# Two-phonon bound state from the ladder sum

I want the energy at which two vibrational quanta on a lattice travel as one bound object, starting from the sum of all repeated scatterings of the pair. I do the sum for any dimension, then solve the pole condition for a chain and for a simple cubic lattice.

## Premises and conventions

- One non-degenerate oscillator sits on each site $\mathbf R_j$ of a hypercubic lattice in $d$ dimensions, with $N$ sites, periodic boundaries and lattice constant 1. Its boson operators obey $[b_j,b_l^\dagger]=\delta_{jl}$, and $n_j=b_j^\dagger b_j$.
- The Hamiltonian conserves the number of quanta. A quantum hops between nearest neighbours with amplitude $-J$, where $J>0$, and two quanta on the same site shift the energy by $U\neq0$, of either sign.
- Energies are given as wavenumbers, that is, divided by $hc$.
- There are two quanta in the crystal and no thermal background. I let $N\to\infty$ when sums become integrals.

The Hamiltonian is $H=H_0+V$ with

$$H_0=\omega_0\sum_j n_j-J\sum_{\langle jl\rangle}\left(b_j^\dagger b_l+b_l^\dagger b_j\right),\qquad V=\frac U2\sum_j n_j(n_j-1).$$

Each neighbour pair $\langle jl\rangle$ is counted once. With $b_{\mathbf k}^\dagger=N^{-1/2}\sum_j e^{i\mathbf k\cdot\mathbf R_j}b_j^\dagger$ the first part is diagonal, $H_0=\sum_{\mathbf k}\omega_{\mathbf k}b_{\mathbf k}^\dagger b_{\mathbf k}$, and

$$\omega_{\mathbf k}=\omega_0-2J\sum_{a=1}^d\cos k_a .$$

## Step 1: the interaction as a projector

I define the normalised doubly occupied states

$$|D_j\rangle=\frac{(b_j^\dagger)^2}{\sqrt2}|0\rangle .$$

The operator $n_j(n_j-1)$ gives 2 on $|D_j\rangle$ and 0 on every two-quantum state in which site $j$ holds fewer than two quanta. Within the two-quantum space, therefore,

$$V=U\sum_j|D_j\rangle\langle D_j|=U\sum_{\mathbf K}|D_{\mathbf K}\rangle\langle D_{\mathbf K}|,\qquad |D_{\mathbf K}\rangle=\frac1{\sqrt N}\sum_j e^{i\mathbf K\cdot\mathbf R_j}|D_j\rangle .$$

The second form follows because the plane-wave combinations are a unitary change of basis. The factor $\frac12$ in $V$ has been cancelled by the 2 from $n_j(n_j-1)$, so $U$ is the full shift of the doubly occupied level: at $J=0$ its energy is $2\omega_0+U$.

## Step 2: the free pair propagator

Inserting $b_j^\dagger=N^{-1/2}\sum_{\mathbf p}e^{-i\mathbf p\cdot\mathbf R_j}b_{\mathbf p}^\dagger$ twice and summing over $j$ fixes the total wavevector:

$$|D_{\mathbf K}\rangle=\frac1{\sqrt{2N}}\sum_{\mathbf p}b_{\mathbf p}^\dagger b_{\mathbf K-\mathbf p}^\dagger|0\rangle .$$

Each term is an eigenstate of $H_0$ with energy $\omega_{\mathbf p}+\omega_{\mathbf K-\mathbf p}$. The overlaps are

$$\langle0|b_{\mathbf K-\mathbf p'}b_{\mathbf p'}b_{\mathbf p}^\dagger b_{\mathbf K-\mathbf p}^\dagger|0\rangle=\delta_{\mathbf p'\mathbf p}+\delta_{\mathbf p',\mathbf K-\mathbf p}.$$

Both deltas contribute equally, since the pair energy is symmetric under $\mathbf p\leftrightarrow\mathbf K-\mathbf p$. Their factor 2 cancels the $\frac1{2}$ from the two prefactors, and I get

$$F(z,\mathbf K)=\langle D_{\mathbf K}|\frac1{z-H_0}|D_{\mathbf K}\rangle=\frac1N\sum_{\mathbf p}\frac1{z-\omega_{\mathbf p}-\omega_{\mathbf K-\mathbf p}} .$$

For $N\to\infty$ the sum is an integral over one period of the integrand, so I may shift $\mathbf p=\mathbf K/2+\mathbf q$. From $\cos(K_a/2+q_a)+\cos(K_a/2-q_a)=2\cos(K_a/2)\cos q_a$ the pair energy is

$$\omega_{\mathbf K/2+\mathbf q}+\omega_{\mathbf K/2-\mathbf q}=2\omega_0-\sum_a A_a\cos q_a,\qquad A_a=4J\cos\frac{K_a}2 .$$

I take $-\pi\le K_a\le\pi$, so that $A_a\ge0$. The free pairs fill the continuum from $2\omega_0-\sum_aA_a$ to $2\omega_0+\sum_aA_a$. With the energy measured from its centre, $\varepsilon=E-2\omega_0$,

$$F(\varepsilon,\mathbf K)=\int_{-\pi}^{\pi}\frac{d^dq}{(2\pi)^d}\,\frac1{\varepsilon+\sum_aA_a\cos q_a}.$$

## Step 3: summing the ladder

The full resolvent $G=(z-H)^{-1}$ and the free one $G_0=(z-H_0)^{-1}$ satisfy $G=G_0+G_0VG$. I take this between $\langle D_{\mathbf K}|$ and $|D_{\mathbf K}\rangle$. Translation symmetry makes $G_0$ diagonal in $\mathbf K$, so with $\mathcal G=\langle D_{\mathbf K}|G|D_{\mathbf K}\rangle$

$$\mathcal G=F+FU\mathcal G\quad\Longrightarrow\quad \mathcal G=\frac F{1-UF}.$$

Iterating the left equation produces $F+FUF+FUFUF+\dots$, whose successive terms contain zero, one, two and more scatterings. These are the rungs of the ladder. The series converges for $|UF|<1$, but the closed form came from solving a linear equation and does not need that condition.

The same algebra gives the whole resolvent:

$$G=G_0+\sum_{\mathbf K}G_0|D_{\mathbf K}\rangle\frac U{1-UF}\langle D_{\mathbf K}|G_0 .$$

Outside the continuum $G_0$ is regular. A new discrete level at wavevector $\mathbf K$ therefore requires

$$1=U\,F(\varepsilon,\mathbf K).$$

Conversely, a solution is a pole of $\mathcal G$, because $F\ne0$ there: the denominator in the integral keeps one sign. Differentiating under the integral gives

$$F'(\varepsilon)=-\int_{-\pi}^{\pi}\frac{d^dq}{(2\pi)^d}\frac1{(\varepsilon+\sum_aA_a\cos q_a)^2}<0 .$$

Above the continuum $F$ is positive and falls strictly to zero as $\varepsilon\to\infty$. The shift $q_a\to q_a+\pi$ in every component shows $F(-\varepsilon)=-F(\varepsilon)$, so below the continuum $F$ is negative. Hence $U>0$ can bind a pair only above the continuum and $U<0$ only below it, with at most one level for each $\mathbf K$.

## Step 4: how much of the state is doubly occupied

Near the pole $\varepsilon_b$ I expand $1-UF\simeq-UF'(\varepsilon_b)(\varepsilon-\varepsilon_b)$ and use $F(\varepsilon_b)=1/U$. The residue of $\mathcal G$ is

$$Z=-\frac1{U^2F'(\varepsilon_b)}>0 .$$

By the spectral representation of the resolvent, $Z$ is the squared overlap of the normalised bound state with $|D_{\mathbf K}\rangle$. It is the probability of finding both quanta on one site. Differentiating $UF(\varepsilon_b)=1$ with respect to $U$ gives $F+UF'\,d\varepsilon_b/dU=0$, hence also $Z=d\varepsilon_b/dU$.

## Step 5: the chain

In one dimension I write $A=4J\cos(K/2)$. For $\varepsilon>A$ I substitute $t=\tan(q/2)$, with $dq=2\,dt/(1+t^2)$ and $\cos q=(1-t^2)/(1+t^2)$:

$$F=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{2\,dt}{(\varepsilon+A)+(\varepsilon-A)t^2}=\frac1{\sqrt{\varepsilon^2-A^2}} .$$

The oddness of $F$ supplies the other side, so for $|\varepsilon|>A$

$$F(\varepsilon,K)=\frac{\operatorname{sign}(\varepsilon)}{\sqrt{\varepsilon^2-A^2}} .$$

The condition $1=UF$ demands $\operatorname{sign}(\varepsilon)=\operatorname{sign}(U)$ and $\sqrt{\varepsilon^2-A^2}=|U|$. Squaring the latter and restoring the centre of the continuum,

$$\boxed{E(K)=2\omega_0+\operatorname{sign}(U)\sqrt{U^2+16J^2\cos^2\frac K2}}$$

This holds for every $U\ne0$ and every $K$, because $F$ diverges at the continuum edge when $A>0$ and thus takes every value needed. At $K=\pm\pi$ I have $A=0$; the continuum shrinks to a point and the formula returns $E=2\omega_0+U$.

Step 5 is drawn here as a band diagram of the chain, with the bound levels for $U=3J$ and $U=-3J$ and the two edges of the free-pair continuum against $K$. The bound level stays outside the continuum at every $K$, above it for repulsion and below it for attraction. Its distance from the nearer edge is smallest at $K=0$ and grows towards the zone boundary.

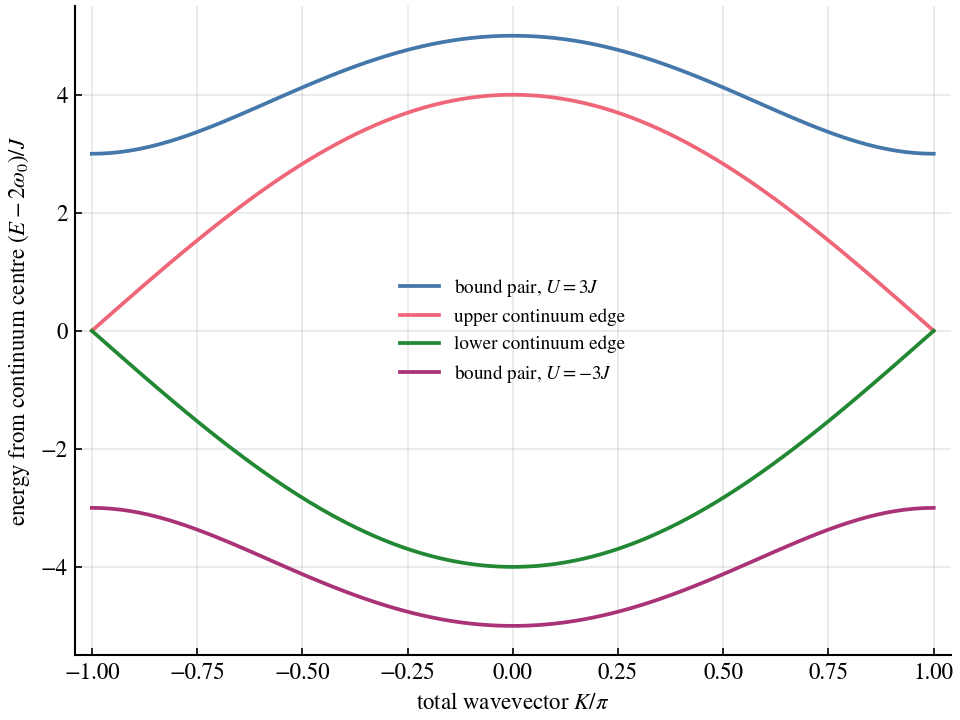

The distance from the nearer continuum edge is $\sqrt{U^2+A^2}-A>0$. From $F'(\varepsilon_b)=-|\varepsilon_b|/|U|^3$ the on-site probability is

$$Z=\frac{|U|}{\sqrt{U^2+A^2}} .$$

It rises to 1 at the zone boundary, where the relative hopping vanishes.

## Step 6: the simple cubic lattice at $\mathbf K=0$

Now $A_a=4J$ for all three components and the continuum spans $|\varepsilon|\le12J$. I take $U>0$ first. As $\varepsilon$ decreases to $12J$, the positive integrand grows at each $\mathbf q$, and monotone convergence gives the edge value

$$F(12J)=\frac W{4J},\qquad W=\int_{-\pi}^{\pi}\frac{d^3q}{(2\pi)^3}\frac1{3-\cos q_1-\cos q_2-\cos q_3},$$

after the shift $q_a\to q_a+\pi$.

The integral is finite. On the integration range $1-\cos q_a\ge2q_a^2/\pi^2$, so the integrand is at most $\pi^2/(2q^2)$, and the volume element $4\pi q^2dq$ removes this singularity.

To evaluate $W$, I write the inverse denominator as $\int_0^\infty e^{-s(3-\sum_a\cos q_a)}ds$ and use $I_0(s)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{s\cos q}dq$, where $I_0$ is the modified Bessel function. The integrand is positive, so the order of integration may be exchanged. Watson's evaluation of the resulting lattice integral then gives

$$W=\int_0^\infty\left[e^{-s}I_0(s)\right]^3ds=\frac{\sqrt6}{3\cdot2^5\pi^3}\,\Gamma\!\left(\tfrac1{24}\right)\Gamma\!\left(\tfrac5{24}\right)\Gamma\!\left(\tfrac7{24}\right)\Gamma\!\left(\tfrac{11}{24}\right).$$

Numerically $W=$ 0.50546.

Since $F$ falls continuously from $W/(4J)$ to zero above the continuum, $F=1/U$ has a solution there if and only if $1/U<W/(4J)$. Oddness of $F$ gives the mirror statement for $U<0$. Together,

$$\boxed{|U|>U_c=\frac{4J}{W}}$$

or $|U|>$ 7.91 $J$. The difference from the chain lies at the edge: there $F$ diverges in one dimension, while here it stays finite.

For total wavevectors $\mathbf K=(K,K,K)$ with $|K|<\pi$, all three $A_a$ equal $4J\cos(K/2)$. The calculation is unchanged after $J\to J\cos(K/2)$, so the threshold becomes $4J\cos(K/2)/W$. A pair that is unbound at $\mathbf K=0$ can therefore bind at larger $K$ along this line.

## Step 7: an equation for the cubic bound level

Above threshold I set $x=|\varepsilon_b|/(4J)>3$. The same exponential representation turns $1=UF$ into

$$\int_0^\infty e^{-xs}I_0(s)^3ds=\frac{4J}{|U|} .$$

The level is $E=2\omega_0+4Jx\operatorname{sign}(U)$. Differentiating the integral with respect to $x$ gives $F'$, and Step 4 becomes

$$Z=\frac{16J^2}{U^2}\left[\int_0^\infty s\,e^{-xs}I_0(s)^3ds\right]^{-1}.$$

## Numerical illustration: a vibron overtone in a model N$_2$ solid

A diatomic molecule has one stretching coordinate, so one boson per molecule suits the premises. I place one molecule on each site of an assumed simple cubic lattice. The other assumed parameters are $\omega_0=$ 2330 cm$^{-1}$, $J=$ 1 cm$^{-1}$ and $U=$ −30 cm$^{-1}$. The results belong to this model crystal.

**Is there a bound pair?** The threshold is $U_c=$ 7.91 cm$^{-1}$, and $|U|$ exceeds it. The pair is bound at $\mathbf K=0$, below the continuum because $U<0$. At this $U$ the bound level at $\mathbf K=0$ would survive until $J$ reached $|U|W/4=$ 3.79 cm$^{-1}$.

**Where does it lie?** The root of the equation in Step 7 is $x=$ 7.703. For comparison I put the same oscillators, with the same three parameters, on a chain and use Step 5 at $K=0$.

| Quantity at zero total wavevector | Cubic lattice | Chain |
|---|---:|---:|
| Lower continuum edge (cm$^{-1}$) | 4648.0 | 4656.0 |
| Bound level $E$ (cm$^{-1}$) | 4629.2 | 4629.7 |
| Distance below the edge (cm$^{-1}$) | 18.8 | 26.3 |
| On-site probability $Z$ | 0.972 | 0.991 |

With hopping switched off, the doubly excited molecule would have energy $2\omega_0+U=$ 4630.0 cm$^{-1}$. Hopping moves the bound level further down in both geometries, by 0.81 cm$^{-1}$ on the cubic lattice and 0.27 cm$^{-1}$ on the chain. In both, the probability of finding the two quanta on the same molecule exceeds nine tenths: the model's overtone is a mobile pair that spends most of its time as a double excitation of one molecule.